# Transit-time response of a uniformly illuminated p-i-n diode

## Model and conventions

A depleted layer of area $A$ and uniform permittivity $\varepsilon$ fills $0<z<d$, with the p contact at $z=0$ and the n contact at $z=d$. Light travels along the guide, perpendicular to $z$. Under reverse bias the n contact lies at a potential $V$ above the p contact, so holes drift toward $z=0$ and electrons toward $z=d$.

The elementary charge is $q>0$, and $E$ is the $z$ component of the electric field. The current $I$ counts as positive when it flows from the external circuit into the n contact. There are four premises.

1. **Geometry.** The neutral p and n regions are ideal conductors with fixed plane boundaries, and the field is quasi-static. Neither carriers nor electric flux leave through the sides of the layer, so densities and fields averaged over $A$ obey one-dimensional equations.
2. **Bias.** The voltage $V$ is held constant.
3. **Transport.** From its creation until it reaches its contact, each carrier moves at a constant speed $v$, equal for electrons and holes and independent of the light level. There is no diffusion, trapping, recombination, multiplication or injection from the contacts.
4. **Generation.** Pairs are created inside the layer at a total rate $R(t)$ proportional to the optical power, with the same time dependence at every point. Uniform illumination means that the rate per volume, $G=R/(Ad)$, is independent of $z$.

For modulation at angular frequency $\omega=2\pi f$, write

$$R=R_0+\mathrm{Re}\,(R_1e^{i\omega t}),\qquad I=I_0+\mathrm{Re}\,(I_1e^{i\omega t}).$$

The transit time, the dimensionless frequency and the response are defined by

$$\tau=\frac dv,\qquad x=\omega\tau,\qquad H=\frac{I_1}{qR_1}.$$

Electrical signal power is proportional to $|I_1|^2$. The **electrical 3 dB frequency** is therefore defined as the frequency at which $|H|^2$ has fallen to half its zero-frequency value.

## Route 1: induced charge in the time domain

### The current of one carrier

> **Predict.** An electron crosses the layer. Does the circuit carry current during the flight, or at the moment of arrival?

Place a charge $Q$ at position $z$. Averaged over the area it is a sheet, which adds a field $E_L$ on its p side and $E_R$ on its n side. Gauss's law fixes the jump in the field, and the constant bias requires the added voltage to vanish:

$$\varepsilon A\,(E_R-E_L)=Q,\qquad E_L\,z+E_R\,(d-z)=0.$$

The solution is

$$E_R=\frac{Q}{\varepsilon A}\,\frac zd,\qquad E_L=-\frac{Q}{\varepsilon A}\,\frac{d-z}{d}.$$

The charge induced on the n contact is $-\varepsilon AE_R=-Qz/d$. The circuit has to supply every change in this charge, so

$$I=-\frac Qd\,\frac{dz}{dt}.$$

This is the Shockley–Ramo theorem for plane electrodes. An electron has $Q=-q$ and $dz/dt=v$, and a hole has $Q=q$ and $dz/dt=-v$. Each gives the same current, $q/\tau$, throughout its flight. On arrival the carrier cancels the opposite charge it has induced on its contact, and its current stops.

### The charge of one pair

> **Predict.** Both carriers contribute with the same sign. Does one pair deliver the charge $q$ or $2q$?

For a pair created at $z_0$, the hole travels for a time $z_0/v$ and the electron for $(d-z_0)/v$. The delivered charge is

$$\frac q\tau\left(\frac{z_0}{v}+\frac{d-z_0}{v}\right)=q.$$

The two carriers together cover the width $d$ once, wherever the pair starts.

### The current after a flash

> **Predict.** A flash creates $N$ pairs at $t=0$, spread uniformly across the layer. What is the shape of the current pulse?

At a time $t$ between $0$ and $\tau$, the electrons still in flight are those created at $z_0<d-vt$. They make up the fraction $1-t/\tau$ of the original number. The holes still in flight are those created at $z_0>vt$, which is the same fraction. Each carrier contributes $q/\tau$, so $I(t)=Nq\,h(t)$ with

$$h(t)=\frac2\tau\left(1-\frac t\tau\right),\qquad 0\le t\le\tau,$$

and $h=0$ at other times. The pulse is a triangle of unit area.

### From the pulse to the response

The carriers move independently, so the currents from successive flashes add:

$$I(t)=q\int_0^\tau h(t')\,R(t-t')\,dt'.$$

Inserting $R_1e^{i\omega t}$ shows that $H$ is the Fourier transform of $h$. With $s=t'/\tau$, integration by parts gives

$$H=2\int_0^1(1-s)\,e^{-ixs}\,ds=\frac{2}{ix}-\frac{2}{ix}\int_0^1e^{-ixs}\,ds.$$

The remaining integral is $(1-e^{-ix})/(ix)$, and therefore

$$\boxed{H(x)=\frac{2}{ix}+\frac{2\,(1-e^{-ix})}{x^2}}$$

The unit area of $h$ gives $H\to1$ as $x\to0$.

> **Predict.** Replace the uniform generation by a thin sheet at the p edge. What becomes of the triangle?

The holes are collected at once and deliver no charge, while every electron travels for the full time $\tau$. The pulse is a rectangle of height $1/\tau$ and duration $\tau$, with the transform

$$H_{\mathrm{edge}}(x)=\int_0^1e^{-ixs}\,ds=\frac{1-e^{-ix}}{ix}.$$

A sheet at the n edge gives the same result with the roles of the carriers exchanged.

## Route 2: continuity equations in the frequency domain

### The density waves

Describe the carriers by number densities $n(z,t)$ and $p(z,t)$. Their particle fluxes along $z$ are $vn$ and $-vp$, so conservation of particles requires

$$\frac{\partial n}{\partial t}+v\frac{\partial n}{\partial z}=G,\qquad \frac{\partial p}{\partial t}-v\frac{\partial p}{\partial z}=G.$$

> **Predict.** Each equation is of first order in $z$ and takes one boundary condition. At which contact does each density vanish?

Electrons move away from the p contact, which injects none, so $n(0,t)=0$. In the same way $p(d,t)=0$.

Give the amplitudes at frequency $\omega$ the index 1, and put $k=\omega/v$, so that $kd=x$. The equations become

$$v\frac{dn_1}{dz}+i\omega n_1=G_1,\qquad -v\frac{dp_1}{dz}+i\omega p_1=G_1.$$

Each has the constant particular solution $G_1/(i\omega)$. The homogeneous solutions are $e^{-ikz}$ for electrons and $e^{ikz}$ for holes. Fitting the boundary conditions gives

$$n_1=\frac{G_1}{i\omega}\left(1-e^{-ikz}\right),\qquad p_1=\frac{G_1}{i\omega}\left(1-e^{-ik(d-z)}\right).$$

### The terminal current

> **Predict.** The conduction current density along $z$ is $J=-qv(n+p)$, and its amplitude varies with $z$. What must be added to obtain a current that is the same through every plane?

Subtracting the two continuity equations gives

$$\frac{\partial J}{\partial z}=-q\,\frac{\partial(p-n)}{\partial t}.$$

Any fixed charge in the layer is constant in time, so the time derivative of Gauss's law reads

$$\varepsilon\,\frac{\partial^2E}{\partial z\,\partial t}=q\,\frac{\partial(p-n)}{\partial t}.$$

The sum of these equations shows that $J+\varepsilon\,\partial E/\partial t$, conduction plus displacement current density, is independent of $z$.

The n contact carries the surface charge $-\varepsilon AE(d,t)$, which changes at the rate $I+AJ(d,t)$. This balance identifies the total current with the terminal current:

$$\frac IA=qv\,(n+p)-\varepsilon\,\frac{\partial E}{\partial t}.$$

> **Predict.** The field $E(z,t)$ is still unknown. Which operation removes it without solving for it?

Average the equation over $z$ and use $\int_0^dE\,dz=-V$. With the capacitance $C=\varepsilon A/d$,

$$I=\frac{qvA}{d}\int_0^d(n+p)\,dz+C\,\frac{dV}{dt}.$$

At constant bias the last term vanishes.

### The response

The two density waves are mirror images and have equal integrals:

$$\int_0^dn_1\,dz=\int_0^dp_1\,dz=\frac{G_1d}{i\omega}\left[1-\frac{1-e^{-ix}}{ix}\right].$$

Insert these in the terminal current and divide by $qR_1=qAdG_1$:

$$H=\frac{2}{ix}\left[1-\frac{1-e^{-ix}}{ix}\right]=\frac{2}{ix}+\frac{2\,(1-e^{-ix})}{x^2}.$$

This agrees with Route 1.

For a sheet at the p edge, the volume source is absent and the generation enters as the boundary flux $vn_1(0)=R_1/A$. Then $p_1=0$ and $n_1=R_1e^{-ikz}/(Av)$, so

$$H_{\mathrm{edge}}=\frac1d\int_0^de^{-ikz}\,dz=\frac{1-e^{-ix}}{ix},$$

which also agrees with Route 1.

## The 3 dB frequency

> **Predict.** The triangle and the rectangle both last for a time $\tau$. Which has the larger bandwidth?

The triangle has mean delay $\tau/3$ and variance $\sigma^2=\tau^2/18$. The rectangle has mean delay $\tau/2$ and variance $\tau^2/12$. For either pulse, expanding the cosine in

$$|H|^2=\iint h(t)\,h(t')\cos\omega(t-t')\,dt\,dt'$$

gives $|H|^2=1-\omega^2\sigma^2+O(\omega^4)$. The response to uniform generation thus starts to fall more slowly.

To locate the half-power point, separate the real and imaginary parts:

$$\mathrm{Re}\,H=\frac{2(1-\cos x)}{x^2},\qquad \mathrm{Im}\,H=-\frac{2(x-\sin x)}{x^2}.$$

Their squares add to

$$|H|^2=\frac{4\,(x^2-2x\sin x+2-2\cos x)}{x^4}.$$

The derivative is

$$\frac{d|H|^2}{dx}=-\frac{16}{x^5}\left(x\cos\frac x2-2\sin\frac x2\right)^2\le0\qquad(x>0).$$

Hence $|H|^2$ falls monotonically from 1 toward 0 and crosses $1/2$ once. Numerical solution gives $x=$ 3.477, and since $f=xv/(2\pi d)$,

**uniform generation:** $f_{3\,\mathrm{dB}}\approx$ 0.55 $v/d$.

For the edge sheet,

$$|H_{\mathrm{edge}}|^2=\left[\frac{\sin(x/2)}{x/2}\right]^2.$$

This falls from 1 to 0 between $x=0$ and $x=2\pi$, and stays below $1/\pi^2$ afterwards. Its single crossing of $1/2$ lies at $x=$ 2.783, so

**sheet at one edge:** $f_{3\,\mathrm{dB}}\approx$ 0.44 $v/d$.

At equal $d$ and $v$, uniform generation gives the larger bandwidth, by a factor of 1.25.

## A model silicon guide

Take a silicon p-i-n guide with a depletion width of 1 µm, illuminated at 850 nm. The photon energy is 1.46 eV. It exceeds the band gap of 1.12 eV (compiled value, Wing 2021), so a photon has enough energy to create a pair.

Assume a drift speed of 10⁷ cm/s for both carriers. The following results belong to the model with this assumed speed. The transit time is 10 ps.

| Quantity | Uniform generation | Edge sheet |
|---|---|---|
| Mean delay (ps) | 3.33 | 5 |
| Pulse width $\sigma$ (ps) | 2.36 | 2.89 |
| Electrical 3 dB frequency (GHz) | 55.3 | 44.3 |

> **Predict.** At $f=1/\tau$, here 100 GHz, one modulation period fits into the transit time. Does either signal survive?

At $x=2\pi$ the rectangle averages the modulation over a full period, and $H_{\mathrm{edge}}=0$. The triangle weights early times more than late ones and leaves $H=1/(i\pi)$. The signal power under uniform generation is then 9.94 dB below its zero-frequency value.

The different weighting by the triangle and the rectangle shows in the signal powers $|H|^2$ and $|H_{\mathrm{edge}}|^2$, plotted against $f$ for $d=$ 1 µm and the assumed speed of 10⁷ cm/s. The edge sheet reaches half power at 44.3 GHz and vanishes at $f=1/\tau$ and $2/\tau$, with a weak lobe between them. The response to uniform generation reaches half power only at 55.3 GHz and falls monotonically, without a zero.

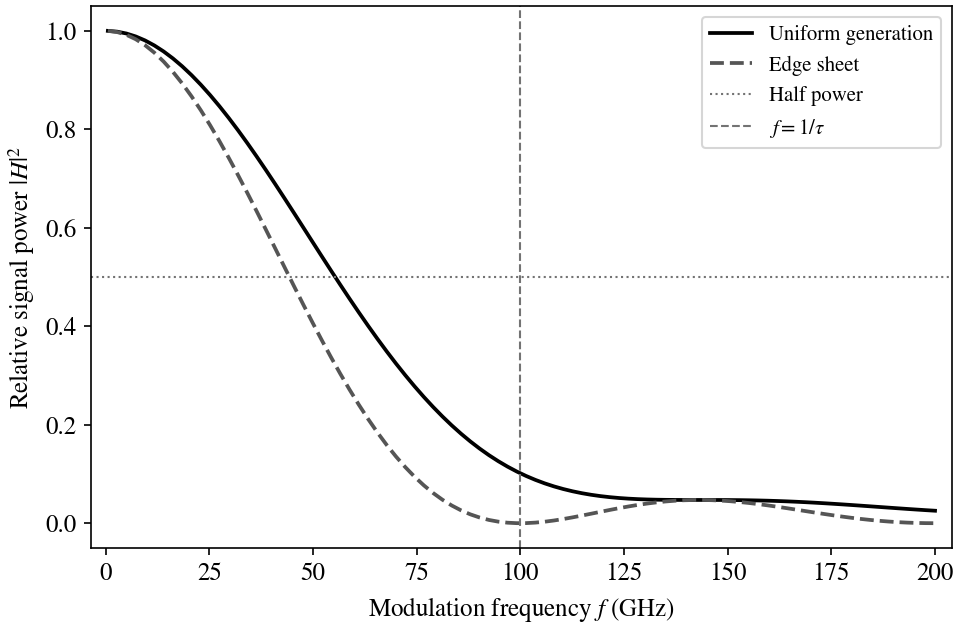

## What each route assumes

Both routes rest on premises 1 to 4. Their agreement checks the calculation within that model and leaves the premises themselves untested.

| Ingredient | Route 1 | Route 2 |
|---|---|---|
| Carriers | Particles on prescribed paths, averaged over starting positions | Continuous densities with fluxes $vn$ and $-vp$ |
| Contacts | A carrier stops contributing on arrival, and none is injected | Each density vanishes at its upstream contact for volume generation |
| Electrostatics | Induced charges of separate carriers add | Gauss's law makes the total current independent of $z$ |
| Constant bias | The field of each carrier adds no voltage | The term $C\,dV/dt$ vanishes |
| Linearity | Every flash gives the same pulse shape, and pulses add | The equations are linear with constant coefficients |
| Time dependence | Arbitrary $R(t)$, through a convolution | Periodic steady state at one frequency |

> **Predict.** Where did Route 1 use the equality of the two speeds?

It used it to merge the electron and hole pulses into one triangle. With constant but different speeds $v_e$ and $v_h$, each species gives its own triangle of area $1/2$ and duration $d/v_e$ or $d/v_h$. In terms of the boxed function, the response becomes

$$H_{eh}=\frac12\left[H\!\left(\frac{\omega d}{v_e}\right)+H\!\left(\frac{\omega d}{v_h}\right)\right].$$

Keeping the electron speed of the example and assuming a hole speed of 5 × 10⁶ cm/s lowers the model's 3 dB frequency to 33.6 GHz.

> **Predict.** Which term of Route 2 returns when the bias is applied through a load resistance $R_L$?

The voltage now has the amplitude $V_1=-R_LI_1$, so the capacitive term returns. Provided that $v$ and $d$ stay constant as the voltage varies, $I_1=qR_1H-i\omega R_LC\,I_1$, and

$$\frac{I_1}{qR_1}=\frac{H(x)}{1+i\omega R_LC}.$$

Return to equal speeds, and assume an area of 100 µm² and a load of 50 Ω. Take the static relative permittivity of silicon, 11.7 (compiled value, Ioffe Institute), as independent of frequency. Then $C=$ 10.4 fF and $R_LC=$ 0.518 ps, and the model's 3 dB frequency falls from its transit-time value of 55.3 GHz to 54.1 GHz.